Appendix: The finite-layer diffusion impedance from a chain of few sites

Premises and conventions

A planar electrode of pure metal M at x = 0 exchanges ions with a solution through Mⁿ⁺ + n e⁻ ⇌ M. Four premises set the range of validity.

(a) The flow is represented by a stagnant layer of uniform, constant thickness δ. At x = δ the ion concentration is held at the bulk value c.
(b) In the layer the ions move by diffusion with a constant coefficient D. A supporting electrolyte is taken to remove migration and to keep the activity coefficient constant.
(c) The metal has unit activity, and its potential follows the Nernst equation for the concentration at x = 0.
(d) The mean current is zero, and the response is taken to first order in the perturbation.

Perturbations vary as exp(iωt) with ω > 0. Let u, η and j be the amplitudes of concentration, potential and faradaic current density, with anodic current positive. The ion flux into the solution is then J = j/(nF), where F is the Faraday constant. With gas constant R and temperature T, the Nernst shift (RT/nF) ln(1 + u(0)/c) becomes η = RT u(0)/(nFc) for |η| ≪ RT/(nF). The diffusion impedance of unit area, Z_d = η/j, is therefore

Z_d = R_d z,   R_d = RTδ/(n²F²Dc),   z = D u(0)/(δJ).   (1)

Frequency enters through

τ = δ²/D,   p = iωτ,   s = √p = δ√(iω/D),   Re s > 0.

The general statement

In the continuous layer, iωu = D d²u/dx², with u(δ) = 0 and −D du/dx = J at x = 0. The solution is

u(x) = (Jδ/D) sinh[s(1 − x/δ)]/(s cosh s).

Inserting u(0) in (1) gives

Z_d = R_d tanh(s)/s.   (2)

We write z_∞ = tanh(s)/s. With q = √(2ωτ), so that s = (1 + i)q/2, its real and imaginary parts follow from

z_∞ = [sinh q + sin q − i(sinh q − sin q)]/[q(cosh q + cos q)].   (3)

The chain

Replace the layer by N sites at x = mh, with h = δ/N and m = 0, …, N − 1. The point m = N is the reservoir, so u_N = 0. The surface site holds a slab of solution of thickness h/2, and each interior site holds a slab of thickness h. The flux from site m to site m + 1 is (D/h)(uₘ − uₘ₊₁). Conservation of ions requires

iω(h/2)u₀ = J − (D/h)(u₀ − u₁),
iωh uₘ = (D/h)(uₘ₋₁ − 2uₘ + uₘ₊₁),   1 ≤ m ≤ N − 1.

Multiplying by h/D and using iωh²/D = p/N² gives

[1 + p/(2N²)]u₀ − u₁ = Jδ/(ND),   (4)
(2 + p/N²)uₘ = uₘ₋₁ + uₘ₊₁.   (5)

By (1), the reduced impedance of the chain is z_N = Du₀/(δJ).

One site and two sites

For N = 1 there is no interior site and u₁ = 0. Equation (4) gives

z₁ = 2/(p + 2).   (6)

This is the resistance R_d in parallel with a capacitance C/2, where C = τ/R_d = n²F²cδ/(RT) describes the storage of ions in the whole layer. One site thus reproduces the prefactor of (2). Since |z₁ − 1/2| = 1/2 for imaginary p, the impedance traces a semicircle, with its apex at ωτ = 2.

For N = 2, equation (5) gives u₁ = 4u₀/(p + 8). Equation (4) becomes [1 + p/8 − 4/(p + 8)]u₀ = Jδ/(2D), so that

z₂ = 4(p + 8)/(p² + 16p + 32) = 2/(p + 8 − 4√2) + 2/(p + 8 + 4√2).   (7)

This is the smallest chain with more than one relaxation time. Its two times are τ/(8 ∓ 4√2), and they carry the fractions (2 ± √2)/4 of R_d.

Closed form for any number of sites

Define θ by sinh(θ/2) = s/(2N), so that cosh θ = 1 + p/(2N²). Then uₘ = A sinh[(N − m)θ] satisfies (5) and vanishes at m = N. The left side of (4) becomes

A[cosh θ sinh Nθ − sinh((N − 1)θ)] = A sinh θ cosh Nθ.

This fixes A, and u₀ = A sinh Nθ gives

z_N = tanh(Nθ)/(N sinh θ),   (8)

Nθ = 2N arsinh[s/(2N)],   N sinh θ = s√[1 + p/(4N²)].

The hyperbolic tangent of (2) is therefore present for every N. Both Nθ and N sinh θ tend to s as N → ∞ at fixed s, so (8) tends to z_∞.

By Cramer's rule, z_N is a ratio of polynomials in p of degrees N − 1 and N. Its N poles lie at cosh Nθ = 0, that is at θₖ = i(2k − 1)π/(2N). Near a pole, tanh Nθ ≈ 1/[N(θ − θₖ)], and dp/dθ = 2N² sinh θ. Each residue in p is therefore 2, and

z_N = Σₖ 2/(p + λₖ),   λₖ = 4N² sin²[(2k − 1)π/(4N)],   k = 1, …, N.   (9)

Comparison with the continuous layer

Modes. The poles of z_∞ lie at cosh s = 0, that is at p = −Λₖ with Λₖ = (2k − 1)²π²/4 and k = 1, 2, …. Since dp/ds = 2s, each residue is again 2. The chain has the same residues, and λₖ tends to Λₖ as N grows. It has N poles where z_∞ has infinitely many, so no finite chain equals (2) at all frequencies.

Low frequency. Expanding (8) with Nθ = s − s³/(24N²) + … gives

z_N = 1 − [1/3 + 1/(6N²)]p + O(p²),   (10)

against z_∞ = 1 − p/3 + O(p²). The zero-frequency resistance is R_d for every N. It can be written R_d = RT/(nF j_L), where j_L = nFDc/δ is the magnitude of the steady cathodic current density that empties the surface site.

Convergence. At fixed s, the same expansion in powers of 1/N gives

z_N − z_∞ = −(s² sech² s + 3s tanh s)/(24N²) + O(1/N⁴).   (11)

High frequency. In (2), tanh s tends to 1, leaving the Warburg impedance RT/[n²F²c√(iωD)], which has phase −π/4 and does not contain δ. Equation (8) takes this form in the window 1 ≪ ωτ ≪ 4N². Above the window, (9) gives z_N ≈ 2N/p. This is the capacitance C/(2N) of the surface slab, with phase −π/2.

Numbers for a lead electrode in a flow channel

Take Pb²⁺ + 2e⁻ ⇌ Pb, so that n = 2, with c = 20 mM of Pb(II) at T = 298 K. The diffusion coefficient is assumed to be D = 1.0 × 10⁻⁹ m²/s, and the flow is represented by an assumed thickness δ = 50 µm. The results are those of this model layer:

RT/(nF) = 12.8 mV
j_L = 7.72 mA/cm²
R_d = 1.66 Ω cm²
τ = 2.50 s
C = 1.50 F/cm²

The single site relaxes in 1.25 s. The two-site chain has relaxation times of 1.07 s and 0.183 s, and the slower mode carries 85.4 % of R_d. The two slowest modes of the continuous layer have 1.01 s and 0.113 s, and the slower carries 81.1 %.

The table lists |Z_d| in Ω cm² and the phase of Z_d, from (6), (7) and (2), at the frequency f = ω/(2π).

ωτ | f (Hz) | one site | two sites | continuous layer
1 | 0.0637 | 1.49, -26.6° | 1.54, -20.2° | 1.55, -18.0°
3 | 0.191 | 0.923, -56.3° | 1.07, -43.8° | 1.10, -38.7°
10 | 0.637 | 0.326, -78.7° | 0.490, -61.7° | 0.529, -46.3°
100 | 6.37 | 0.0333, -88.9° | 0.0661, -85.5° | 0.166, -45.0°

In the last row ωτ exceeds 4N² for both chains. Their phases approach −π/2, while the continuous layer shows the Warburg phase.

The reduced frequency ωτ is varied in the plot, which shows the phase of Z_d from (8) for one, two, four and eight sites and from (2) for the continuous layer. The continuous layer settles at −π/4, whereas each chain turns toward the capacitive value −π/2 around ωτ = 4N². Each doubling of N thus moves this turn up in frequency by a factor of about four, and the chain follows the continuous layer over a wider range.

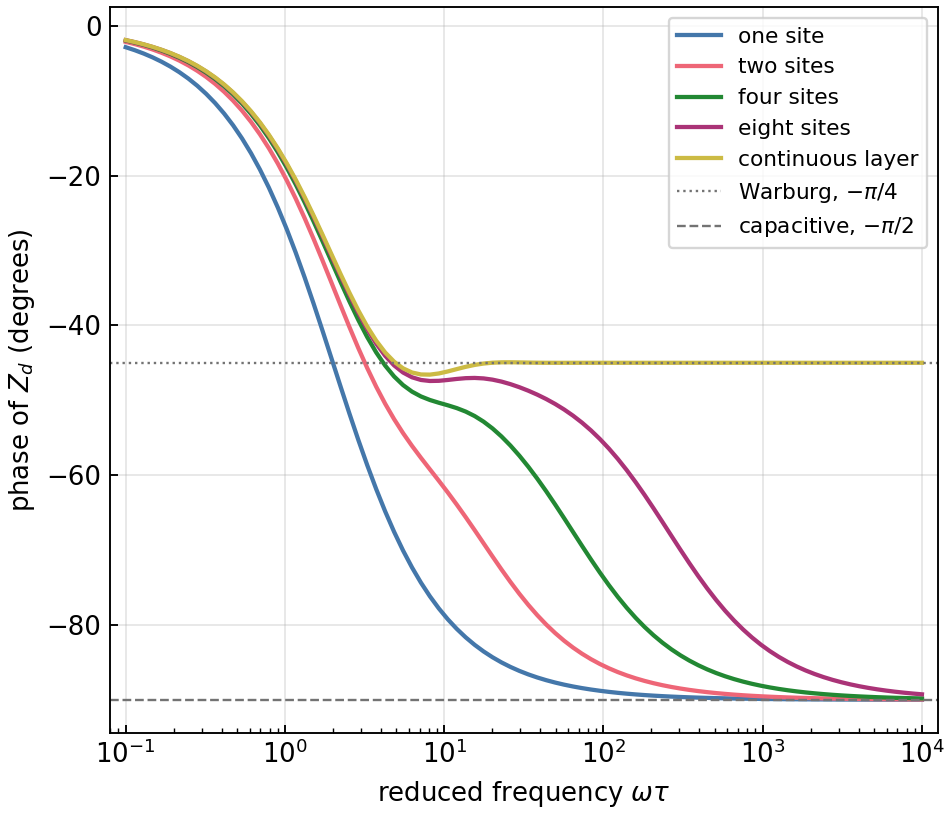

At ωτ = 3, the relative deviation |z_N/z_∞ − 1| is 32.3 % for one site, 9.29 % for two, 2.35 % for four and 0.588 % for eight. The leading term of (11) gives 0.588 % for eight sites.

The apex of the arc is the maximum of −Im z. For one site it lies at ωτ = 2 and has height 1/2. For two sites, (7) puts it at ωτ = 2.48 with height 0.452. For the continuous layer, (3) puts it at ωτ = 2.54 with height 0.417, which here means f = 0.162 Hz and −Im Z_d = 0.694 Ω cm². If δ²/D is deduced from this apex frequency, the one-site formula gives a value too low by 21 %, and the two-site formula gives one too low by 2.4 %.